\section*{How much of my overlay wafer component is a real wafer-to-wafer shift?}

I read the $x$ overlay residual, one value per exposure field, on a row of 9 neighboring fields on each wafer. To learn how to split the variance I made up a model data set. Residual $j$ on wafer $i$ is
\begin{equation}
y_{ij}=\mu+W_i+e_{ij},\qquad i=1,\dots,a,\quad j=1,\dots,n .
\end{equation}
Here $W_i$ is a process shift common to all fields of wafer $i$, with mean zero and variance $\sigma_W^2$. The site errors $e_{ij}$ have mean zero and variance $\sigma^2$. Within a wafer, fields $j$ and $k$ have error correlation $R_{jk}=\rho^{|j-k|}$, with positions counted along the row and an assumed $\rho=0.8$. Shifts and errors are independent of each other and from wafer to wafer. No wafer gets a fit of its own.

My mean squares are
\begin{equation}
\mathrm{MSW}=\frac{n}{a-1}\sum_i(\bar y_i-\bar y)^2,\qquad
\mathrm{MSE}=\frac{1}{a(n-1)}\sum_{i,j}(y_{ij}-\bar y_i)^2 ,
\end{equation}
where $\bar y_i$ is the mean of wafer $i$ and $\bar y$ the mean of all wafers. I evaluated them for the full row, and again for the same wafers with fields 1, 5 and 9 alone. Please treat the values as expectations, rounded to three figures:

\begin{center}
\begin{tabular}{lcc}
Fields used & MSW ($\mathrm{nm}^2$) & MSE ($\mathrm{nm}^2$)\\
\hline
all 9 & 25.1 & 1.92\\
1, 5, 9 & 8.13 & 2.68
\end{tabular}
\end{center}

How large is $\sigma_W^2$?

\section*{Answer}

In your model $\sigma_W^2$ is 0.50 $\mathrm{nm}^2$. The nested analysis of variance returns a much larger wafer component, because correlated site errors also move the wafer mean. The tempting wrong route comes first, since your second row of data exposes it.

\subsection*{A wrong attempt: its conclusion is false}

Form the wafer component from the full row:
\begin{equation}
C=\frac{\mathrm{MSW}-\mathrm{MSE}}{n}=2.58\ \mathrm{nm}^2 .
\label{eq:C}
\end{equation}
Subtracting MSE has taken out the variation within wafers, so the remainder is variation between wafers. Wafers differ by their process shifts $W_i$. Therefore
\begin{equation}
\sigma_W^2=C=2.58\ \mathrm{nm}^2,\qquad
\sigma_W=1.60\ \mathrm{nm}\qquad\textbf{(wrong)} .
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Repeat the calculation with fields 1, 5 and 9. Now $C=1.82\ \mathrm{nm}^2$. The wafers are the same and so are their shifts, and $\sigma_W^2$ cannot depend on which fields are read. The gap is not sampling scatter, because the mean squares stand for expectations, and it is larger than their rounding can produce.

A second clue is the sum $C+\mathrm{MSE}$. It is 4.50 $\mathrm{nm}^2$ for nine fields and 4.50 $\mathrm{nm}^2$ for three. The total has stayed put, while the choice of fields has moved variance from one component to the other.

\subsection*{The faulty line}

The arithmetic in \eqref{eq:C} is sound. The fault is the first equality in \eqref{eq:wrong}, which attributes the whole component to process shifts. The wafer mean is $\bar y_i=\mu+W_i+\bar e_i$, so wafers also differ by $\bar e_i$. Subtracting MSE cancels the contribution of $\bar e_i$ when the site errors are uncorrelated. Yours are positively correlated: neighboring fields err together, their mean keeps more variance, and their spread about that mean shrinks.

\subsection*{The mended derivation}

Define the mean pairwise correlation over the sampled fields,
\begin{equation}
\bar r=\frac{1}{n(n-1)}\sum_{j\neq k}R_{jk}.
\end{equation}
The variance of the mean site error contains $n$ variances and $n(n-1)$ covariances:
\begin{equation}
\operatorname{Var}(\bar e_i)=\frac{\sigma^2}{n^2}\left[n+n(n-1)\bar r\right]
=\frac{\sigma^2}{n}\left[1+(n-1)\bar r\right].
\label{eq:mean}
\end{equation}

\textbf{Within wafers.} The shift $W_i$ cancels from $y_{ij}-\bar y_i$, which leaves
\begin{align}
\mathrm{E}\sum_j(e_{ij}-\bar e_i)^2
&=n\sigma^2-n\operatorname{Var}(\bar e_i)\nonumber\\
&=(n-1)\,\sigma^2(1-\bar r).
\end{align}
Summing over the $a$ wafers and dividing by $a(n-1)$ gives
\begin{equation}
\mathrm{E}[\mathrm{MSE}]=\sigma^2(1-\bar r).
\label{eq:mse}
\end{equation}

\textbf{Between wafers.} The wafer means are independent, with equal expectation and equal variance $\sigma_W^2+\operatorname{Var}(\bar e_i)$. Their sample variance has that variance as its expectation, and MSW is $n$ times the sample variance. With \eqref{eq:mean},
\begin{equation}
\mathrm{E}[\mathrm{MSW}]=\sigma^2\left[1+(n-1)\bar r\right]+n\sigma_W^2 .
\label{eq:msw}
\end{equation}

\textbf{The component.} Subtract \eqref{eq:mse} from \eqref{eq:msw} and divide by $n$. The terms in $\sigma^2$ leave $n\bar r\sigma^2$, so
\begin{equation}
\boxed{\;\mathrm{E}[C]=\sigma_W^2+\bar r\,\sigma^2\;}
\label{eq:result}
\end{equation}

This is the average covariance between two different fields on one wafer, since $\operatorname{Cov}(y_{ij},y_{ik})=\sigma_W^2+\sigma^2R_{jk}$ for $j\neq k$. The component measures what fields on a wafer share, whether through a process shift or through correlated errors. Adding \eqref{eq:mse} to \eqref{eq:result} gives $\sigma_W^2+\sigma^2$, free of $\bar r$, which explains the constant sum.

\subsection*{The size of the error in your data}

In the full row, $9-d$ pairs of fields lie $d$ positions apart, so
\begin{equation}
\bar r_9=\frac{2}{9\cdot 8}\sum_{d=1}^{8}(9-d)\rho^d=0.519.
\end{equation}
Fields 1, 5 and 9 form two pairs at distance 4 and one at distance 8:
\begin{equation}
\bar r_3=\frac{2\rho^4+\rho^8}{3}=0.329.
\end{equation}
Equation \eqref{eq:mse} gives $\sigma^2=\mathrm{MSE}/(1-\bar r)$. Inserted in \eqref{eq:result}, with your mean squares standing for their expectations, this yields
\begin{equation}
\sigma_W^2=C-\frac{\bar r}{1-\bar r}\,\mathrm{MSE}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Fields used & $C$ ($\mathrm{nm}^2$) & $\bar r\sigma^2$ ($\mathrm{nm}^2$) & $\sigma_W^2$ ($\mathrm{nm}^2$)\\
\hline
all 9 & 2.58 & 2.07 & 0.50\\
1, 5, 9 & 1.82 & 1.31 & 0.50
\end{tabular}
\end{center}

The two choices of fields now agree to the figures shown, and the symptom is gone.

For the full row, the wrong attempt counts 2.07 $\mathrm{nm}^2$ of correlated site error as process shift. That is 80\% of the reported component. The shift variance is overstated by a factor of 5.1, and the standard deviation becomes 1.60 nm instead of 0.71 nm. Measuring more wafers with the same fields does not remove this bias, because \eqref{eq:result} does not contain $a$.

The expected wafer component $\mathrm{E}[C]$ is plotted against $\rho$ for both choices of fields, with $\sigma_W^2$ held at 0.50 $\mathrm{nm}^2$ and $\sigma^2$ at 3.99 $\mathrm{nm}^2$. Both curves start at $\sigma_W^2$ for uncorrelated errors and rise with $\rho$, the full row lying higher in between. They meet again at $\rho=1$, where the two choices of fields agree although the bias is largest.

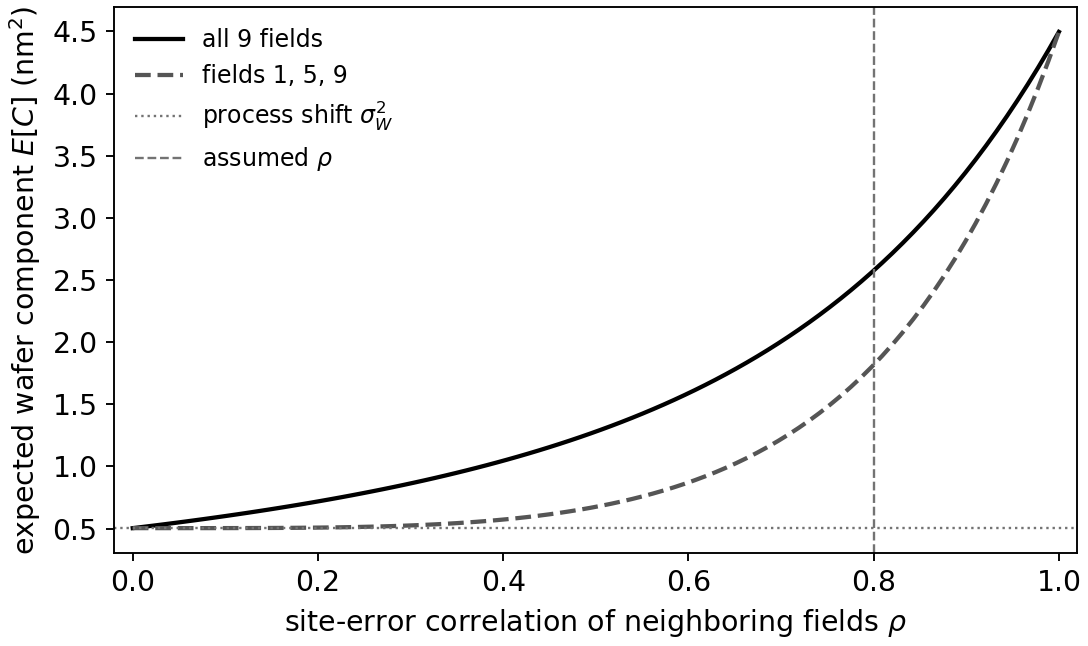

\subsection*{What the split rests on}

The two mean squares of one field selection cannot fix the three unknowns $\sigma_W^2$, $\sigma^2$ and $\bar r$. Your assumed correlation law supplies $\bar r$.

Comparing field selections exposes the slip when $\bar r$ differs between them. If every pair of fields had the same correlation $r$, each selection would give $\mathrm{E}[C]=\sigma_W^2+r\sigma^2$, and the symptom would vanish while the bias remained. In that case every covariance between two fields on a wafer is $\sigma_W^2+r\sigma^2$ and every variance is $\sigma_W^2+\sigma^2$. These two numbers do not determine three parameters, so separating the shift from the shared error would need information beyond the variances and covariances of the residuals.